# Placing a shared term in coupled-cluster theory

In the coupled-cluster singles and doubles (CCSD) equations, one term contains two factors of the pair amplitudes $\tau$ and one of the integrals $\langle mn||ef\rangle$. It can be built through either of two intermediate arrays: $W_{mnij}$, with four occupied indices, or $W_{abef}$, with four virtual ones. If they carry the product of $\tau$ and the integrals with weights $x$ and $y$, the equations fix only $x+y=\tfrac12$. The energy is indifferent to the division; the computing cost is not.

## The price of one product

Let $o$ and $v$ count the occupied and virtual spin orbitals. In panel (a), where the $v$ in $\tau v$ stands for the integrals, follow the two lines to the right of their crossing. The dashed one climbs twice as steeply, as $v^4$ against $v^2$. Their ratio is

$$r=\frac{o^2v^4}{o^4v^2}=\left(\frac{v}{o}\right)^2 .$$

The black points mark a fluorine atom in the cc-pVDZ basis. Estimate $r$ from their vertical separation, and keep it for the next step.

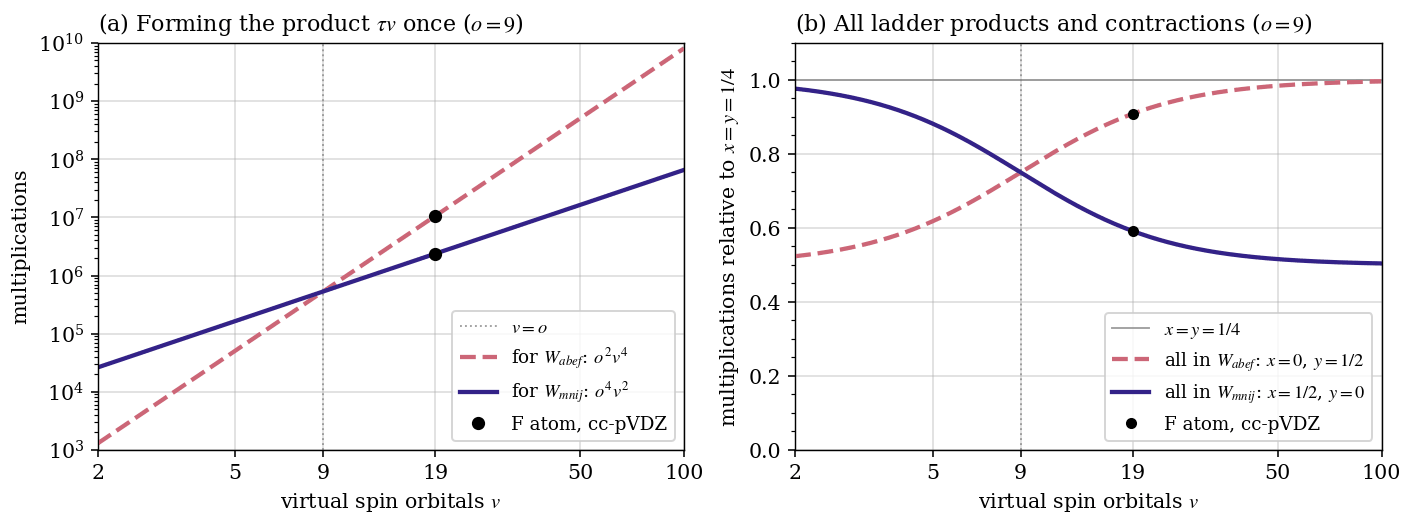

## The price that remains

Setting $y=0$ removes the dashed product of panel (a). Yet each array must still be contracted with $\tau$, and that costs as much as forming its product. In units of $o^4v^2$, the equal division costs $2+2r$; with everything in $W_{mnij}$, the cost is $2+r$. Hence

$$\frac{\text{cost}(y=0)}{\text{cost}(x=y)}=\frac{2+r}{2+2r}.$$

Insert your estimate of $r$: the result should land on the lower black point in panel (b).

Now follow the solid curve to the right. It levels off because for large $r$ one of two equally expensive steps has gone and the other stays. The choice therefore improves the prefactor, while the $o^2v^4$ scaling survives. These counts use no index symmetry and cover only the ladder products and contractions, not a whole CCSD iteration.

To the left of $v=o$ the curves exchange roles, which gives the general rule: put the shared term in the smaller array.